# Dimer pressure in a two-zone ampoule: sign and size of its responses

## Question and premises

A sealed ampoule holds red phosphorus in its cold zone, at $T_c$ = 700 K, and InP in its hot zone, at $T_h$ = 1000 K. I want to know how the dimer pressure over the InP, and with it the stability of the InP, responds when I change a zone temperature, the dissociation constant, the size of the hot zone or the connection between the zones. For each change I first reason out the sign and size, and then calculate.

I write X for a phosphorus atom, so that $P$ is free to mean pressure. $R$ is the gas constant and $k_B$ the Boltzmann constant. My premises are:

1. The gas is an ideal mixture of $\mathrm{X_2}$ and $\mathrm{X_4}$, with partial pressures $p_2$ and $p_4$ in the hot zone.
2. Solid is present at the source and fixes the total vapour pressure there at $P(T_c)$.
3. The zones are joined by a tube much wider than the mean free path, and the gas is in mechanical equilibrium, with gravity left out. The total pressure is then the same in both zones: $p_2+p_4=P$.
4. In the hot zone $\mathrm{X_4}\rightleftharpoons 2\,\mathrm{X_2}$ is at equilibrium, with $K(T_h)=p_2^2/p_4$. In this convention $K$ is a pressure.
5. The InP is stoichiometric, and its decomposition to pure liquid indium, $2\,\mathrm{InP}\rightleftharpoons 2\,\mathrm{In}+\mathrm{X_2}$, is at equilibrium at a dimer pressure $p_d(T_h)$.

I give all three characteristic pressures the van 't Hoff form with constant positive enthalpies. The subscript 0 marks the starting state:

$$\begin{aligned}\ln\frac{P}{P_0}&=\frac{H_s}{R}\left(\frac1{T_{c0}}-\frac1{T_c}\right),\\ \ln\frac{K}{K_0}&=\frac{H_r}{R}\left(\frac1{T_{h0}}-\frac1{T_h}\right),\\ \ln\frac{p_d}{p_{d0}}&=\frac{H_d}{R}\left(\frac1{T_{h0}}-\frac1{T_h}\right).\end{aligned}\tag{1}$$

The six parameters in the table are assumed round values. Every result below therefore belongs to this model of the ampoule, and none is a measured property of red phosphorus or InP.

| Process | Assumed starting value | Assumed enthalpy |
|---|---|---|
| Sublimation, per mole of vapour | $P_0$ = 100 kPa | $H_s$ = 130 kJ/mol |
| Dissociation, per mole of $\mathrm{X_4}$ | $K_0$ = 10 Pa | $H_r$ = 230 kJ/mol |
| Decomposition, per mole of $\mathrm{X_2}$ | $p_{d0}$ = 5 Pa | $H_d$ = 300 kJ/mol |

## The dimer pressure

Premise 4 gives $p_4=p_2^2/K$, and premise 3 then reads

$$P=p_2+\frac{p_2^2}{K}.\tag{2}$$

This is a quadratic in $p_2$ whose roots have the product $-KP$, so one root is positive and one negative. The positive one is

$$\boxed{p_2=\frac K2\left[\left(1+\frac{4P}{K}\right)^{1/2}-1\right]}\tag{3}$$

The source enters through $P$ and the hot zone through $K$. In terms of the dimer mole fraction $x=p_2/P$, equation (2) becomes

$$\frac{x^2}{1-x}=\frac KP,\qquad p_2=\sqrt{KP(1-x)}.\tag{4}$$

The left side of the first relation rises steadily from zero to infinity as $x$ goes from 0 to 1. Hence $x$ rises with $K$ and falls with $P$. For $K/P\to\infty$ the gas is all dimers and $p_2\to P$. For $K/P\to0$ it is all tetramers and $p_2$ approaches $\sqrt{KP}$, which I call the square-root law. By (4), that law overestimates $p_2$ by the factor $(1-x)^{-1/2}$.

In the starting state, (3) gives $p_2$ = 995 Pa and $x$ = 0.00995. About one molecule in a hundred is a dimer, so I start near the tetramer limit.

I need two more quantities to say what a change means for the solid. The chemical potential $\mu$ of a phosphorus atom is half that of an ideal-gas dimer, so at fixed $T_h$

$$\Delta\mu=\tfrac12k_BT_h\,\Delta\ln p_2.\tag{5}$$

Here and below, $\Delta$ means the new value minus the starting value. The second quantity is the stability ratio $S=p_2/p_d$. By premise 5, decomposing one formula unit of InP changes the Gibbs energy by $\tfrac12k_BT_h\ln S$, so InP is stable against decomposition when $S>1$. I start with $S$ = 199, a margin of 228 meV per formula unit.

## The rule I use for predictions

Taking the logarithmic differential of $p_2^2=K(P-p_2)$ gives

$$2\,d\ln p_2=d\ln K+\frac{d\ln P-x\,d\ln p_2}{1-x}.$$

I multiply by $1-x$ and collect the terms in $d\ln p_2$:

$$d\ln p_2=a\,d\ln P+b\,d\ln K,\qquad a=\frac1{2-x},\quad b=\frac{1-x}{2-x}.\tag{6}$$

Since $0<x<1$, the exponents obey $\tfrac12<a<1$ and $0<b<\tfrac12$, and they sum to 1. Raising either $P$ or $K$ therefore raises $p_2$, and a given relative change counts for more in $P$ than in $K$. As $x$ grows, $a$ grows and $b$ shrinks. In the starting state $a$ = 0.5025 and $b$ = 0.4975, so about half of any small relative change in $P$ or $K$ reaches the dimer pressure.

## Change 1: the source is 10 K warmer or colder

**Reasoning.** A warmer source raises $P$ and leaves $K$ alone. The dimer pressure must rise, although the dimer fraction falls. From (1) and (6),

$$\frac{\partial\ln p_2}{\partial T_c}=\frac{aH_s}{RT_c^2}.\tag{7}$$

This slope is 0.0160 per kelvin, so I predict $\Delta\ln p_2$ = ±0.160 for warming and cooling. Both $a$ and $1/T_c^2$ decrease as the source warms, which makes $\ln p_2$ concave in $T_c$. Warming should gain a little less than the linear estimate, and cooling should lose a little more. Because $p_d$ is unchanged, $\ln S$ moves by the same amount as $\ln p_2$.

**Calculation.** At 710 K, equation (1) gives $P$ = 137 kPa and (3) gives $p_2$ = 1165 Pa. The total pressure has risen by 37.0 % and the dimer pressure by 17.1 %, while $x$ has fallen to 0.00851. The logarithmic change is 0.158, and by (5) the chemical potential rises by 6.81 meV.

At 690 K, I find $p_2$ = 846 Pa, a logarithmic change of −0.163. Both signs and the asymmetry come out as predicted.

## Change 2: the hot zone is 10 K warmer

**Reasoning.** Now $P$ stays fixed. Dissociation is endothermic, so $K$ rises and the dimers gain the pressure that the tetramers lose. The decomposition pressure rises as well, so the stability depends on which of the two rises faster:

$$\frac{\partial\ln p_2}{\partial T_h}=\frac{bH_r}{RT_h^2},\qquad \frac{\partial\ln S}{\partial T_h}=\frac{bH_r-H_d}{RT_h^2}.\tag{8}$$

Since $b<\tfrac12$, the condition $H_d>H_r/2$ is enough to make $S$ fall at every gas composition. My assumed enthalpies meet it. I therefore expect more dimers and yet a smaller stability ratio, with $\Delta\ln p_2$ = 0.138 and $\Delta\ln S$ = −0.223. The gain in $\ln p_2$ should fall slightly short of this estimate, because $b$ and $1/T_h^2$ both decrease on heating.

**Calculation.** At 1010 K, $K$ = 13.2 Pa and $p_2$ = 1140 Pa, so $\Delta\ln p_2$ = 0.136. The dimer pressure rises by 14.6 %, at the cost of 0.15 % of the tetramer pressure. Meanwhile $p_d$ rises by 42.9 %. The ratio $S$ drops to 160, which is $\Delta\ln S$ = −0.221.

## Change 3: both zones move

**Reasoning.** If the whole furnace drifts upward by 10 K, the slopes (7) and (8) add. For the dimer pressure both contributions are positive, and I predict $\Delta\ln p_2$ = 0.298. For the stability they oppose each other. To see which wins, I ask how far the source must move per kelvin of the hot zone to keep $S$ constant. Setting $d\ln S=0$, and for comparison $d\ln p_2=0$, gives

$$\left(\frac{dT_c}{dT_h}\right)_{S}=\frac{H_d-bH_r}{aH_s}\,\frac{T_c^2}{T_h^2},\qquad \left(\frac{dT_c}{dT_h}\right)_{p_2}=-(1-x)\frac{H_r}{H_s}\,\frac{T_c^2}{T_h^2}.$$

The first ratio is 1.39. It exceeds 1, so an equal drift of both zones leaves the source too cold and $S$ falls, by $\Delta\ln S$ = −0.0629. The second ratio is −0.858. Holding the dimer pressure and holding the stability ratio thus call for source corrections of opposite sign.

**Calculation.** With both zones warmer by 10 K, (3) gives $p_2$ = 1336 Pa. This means $\Delta\ln p_2$ = 0.294 and $\Delta\ln S$ = −0.0629.

For the finite corrections I insert the wanted $p_2$ into (2) and solve the first line of (1) for the source temperature:

$$\frac1{T_c}=\frac1{T_{c0}}-\frac{R}{H_s}\ln\frac{p_2+p_2^2/K}{P_0}.\tag{9}$$

With the hot zone at 1010 K, keeping $S$ requires a source warmer by 14.1 K, against the linear estimate of 13.9 K. Keeping $p_2$ requires a source colder by 8.38 K, against the estimate of 8.58 K.

## Change 4: the source cools until the InP decomposes

**Reasoning.** As $P$ falls toward $K$, the dimer fraction grows and $a$ moves from near $\tfrac12$ toward 1. The dimer pressure then falls faster than the square-root law says. That law would place the decomposition threshold $p_2=p_d$ at a total pressure $p_d^2/K$. Equation (2) places it at

$$P^*=p_d+\frac{p_d^2}{K},$$

which is higher by the factor $1+K/p_d$. With my parameters this factor is 3.0. I predict that the square-root law puts the threshold at too cold a source. By (1), the error should be about $(RT_c^2/H_s)\ln(1+K/p_d)$, with $T_c$ taken at the estimated threshold.

**Calculation.** Keeping the hot zone at 1000 K, I obtain:

| $T_c$ (K) | $P$ (Pa) | $p_2$ from (3) (Pa) | $\sqrt{KP}$ (Pa) | $a$ | $S$ |
|---|---|---|---|---|---|
| 600 | 2420 | 151 | 155 | 0.516 | 30.1 |
| 550 | 226 | 42.8 | 47.6 | 0.552 | 8.56 |
| 500 | 13.2 | 7.52 | 11.5 | 0.700 | 1.50 |

The threshold lies at $P^*$ = 7.5 Pa, where $x$ = 0.667 and dimers are the majority species. Equation (9) turns this into a source temperature of 491 K. The square-root law gives 475 K, too cold by 16.4 K, and my estimate of that error is 15.8 K. Between these two temperatures the square-root law would call the InP stable although $S<1$.

The source temperature $T_c$ varies in the plot, while I hold the hot zone at 1000 K, so that $K$ = 10 Pa and $p_d$ = 5 Pa. The dimer pressure from (3) follows the square-root law for a warm source and bends toward the total pressure $P$ as the source cools. It therefore falls to $p_d$ already at 491 K, whereas the square-root law gets there only at 475 K.

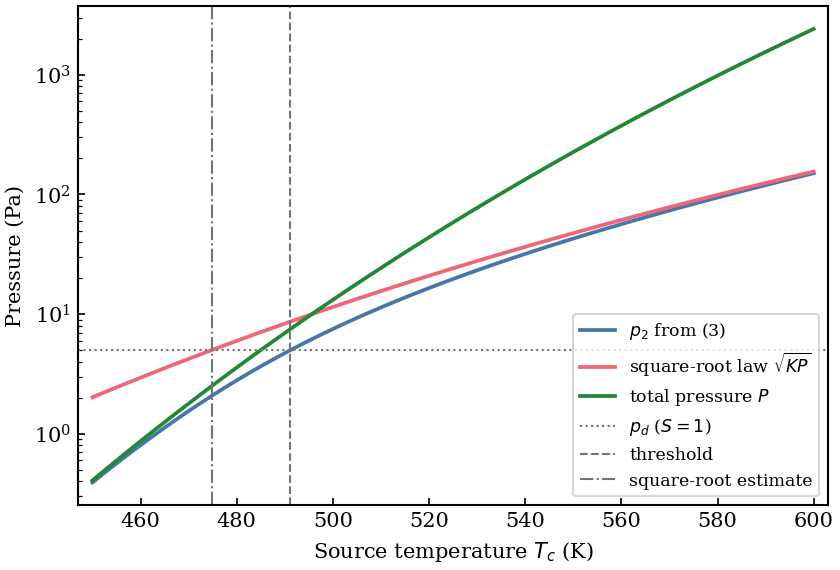

## Change 5: the dissociation constant is 10 times larger

**Reasoning.** Since $K_0$ is assumed, I want to know how much hangs on it. I multiply it by $\lambda$ = 10 and hold the temperatures, $P$ and $p_d$ fixed. With a constant exponent, (6) would multiply $p_2$ by $\lambda^b$ = 3.144. The exponent shrinks along the way, so the true factor must lie between 1 and this value. It should be close to the upper end, because $x$ stays small and $b$ stays near $\tfrac12$.

**Calculation.** Equation (3) gives $p_2$ = 3113 Pa, a factor of 3.128, and $\mu$ rises by 49.1 meV. The exponents become $a$ = 0.508 and $b$ = 0.492. The dimer pressure has roughly tripled, while its slopes in (7) and (8) have changed by less than 2 %. My predictions of relative changes near the starting state thus depend much less on $K_0$ than the dimer pressure itself does.

## Change 6: the hot zone is larger

**Reasoning.** Equation (3) contains neither a volume nor an amount of solid. Enlarging the hot zone therefore has no effect as long as premise 2 holds. The extra gas comes from the source, however, and the source can run out.

I treat the ampoule as two isothermal volumes, $V_c$ = 10 cm³ and $V_h$ = 20 cm³, and give the connecting tube no volume. The load of elemental phosphorus is $M_L$ = 100 mg, and the atomic mass is $m$ = 30.974 amu. I take the cold gas to be at dissociation equilibrium too, with $K$ from (1) evaluated at $T_c$. Its dimer fraction from (4) is then $x_c$ = 2.66 × 10⁻⁵. A molecule carries on average $4-2x$ atoms, so the mass of the gas is

$$M=\frac{mP}{k_B}\left[\frac{(4-2x_c)V_c}{T_c}+\frac{(4-2x)V_h}{T_h}\right].\tag{10}$$

Stoichiometric InP with $S>1$ neither supplies nor takes up phosphorus. Solid therefore remains at the source if $M$, evaluated at the source vapour pressure, is less than $M_L$. Otherwise the condition $M=M_L$ fixes $P$, and (3) holds with that lower pressure. While both dimer fractions are small, $M$ is nearly proportional to $P$ and $p_2$ to $\sqrt P$. Past exhaustion I thus predict $\Delta\ln p_2\approx\tfrac12\ln(M_L/M)$, where $M$ is the mass that saturation would require.

**Calculation.** The starting gas holds 50.9 mg. Doubling $V_h$ raises this to 80.6 mg, which the load covers, so $p_2$ does not change. The source is used up at $V_h$ = 53.1 cm³.

Quadrupling $V_h$ would require 140 mg, for which my estimate is $\Delta\ln p_2$ = −0.168. Solving (10) with $M=M_L$, and letting $x$ and $x_c$ follow (4), gives $P$ = 71.5 kPa and $p_2$ = 841 Pa. The logarithmic change is −0.168, and $S$ stays above 1.

## Change 7: a porous wall separates the zones

**Reasoning.** I replace the wide tube by a thin wall whose holes are much smaller than the mean free path. Each side keeps its temperature and its local dissociation equilibrium, and the source still fixes $P$ on the cold side. Premise 3 is replaced by the steady-state condition that no net flow of atoms crosses the wall.

By the effusion law, molecules of $n$ atoms at partial pressure $p_n$ carry an atom flux $np_n/\sqrt{2\pi nmk_BT}$ through a hole. This is proportional to $\sqrt n\,p_n/\sqrt T$. For a gas of tetramers alone, balance would make the hot-side pressure $P\sqrt{T_h/T_c}$. The square-root law passes half of this logarithmic change to the dimers, so I predict a rise, $\Delta\ln p_2\approx\tfrac14\ln(T_h/T_c)$ = 0.0892.

**Calculation.** With both species included, the balance of atom fluxes is

$$p_4+\frac{p_2}{\sqrt2}=Q,\qquad Q=P\sqrt{\frac{T_h}{T_c}}\left(1-x_c+\frac{x_c}{\sqrt2}\right).$$

Substituting $p_4=p_2^2/K$ and taking the positive root gives the counterpart of (3):

$$p_2=\frac K2\left[\left(\frac12+\frac{4Q}{K}\right)^{1/2}-\frac1{\sqrt2}\right].$$

I find $p_2$ = 1090 Pa, or $\Delta\ln p_2$ = 0.0909. The total pressure on the hot side is now 120 kPa, and $\mu$ is higher by 3.92 meV, although neither temperature has changed.

## The responses side by side

These results rest on premises 1 to 5 and equation (1). For the exhausted source, the fixed load replaces premise 2. For the porous wall, the effusion balance replaces premise 3.

| Change | $\Delta\ln p_2$, predicted | $\Delta\ln p_2$, calculated | $\Delta\ln S$, calculated |
|---|---|---|---|
| Source 10 K warmer | 0.160 | 0.158 | 0.158 |
| Source 10 K colder | −0.160 | −0.163 | −0.163 |
| Hot zone 10 K warmer | 0.138 | 0.136 | −0.221 |
| Both zones 10 K warmer | 0.298 | 0.294 | −0.0629 |
| $K$ multiplied by 10 | 1.15 | 1.14 | 1.14 |
| $V_h$ doubled | 0 | 0 | 0 |
| $V_h$ quadrupled | −0.168 | −0.168 | −0.168 |
| Porous wall | 0.0892 | 0.0909 | 0.0909 |

At fixed $T_h$ the last two columns coincide, because $p_d$ is fixed, and I can read the change in stability directly from the dimer pressure. In the two rows where the hot zone warms, $p_d$ outruns $p_2$, so the model ampoule gains dimers while its InP moves toward the threshold $S=1$.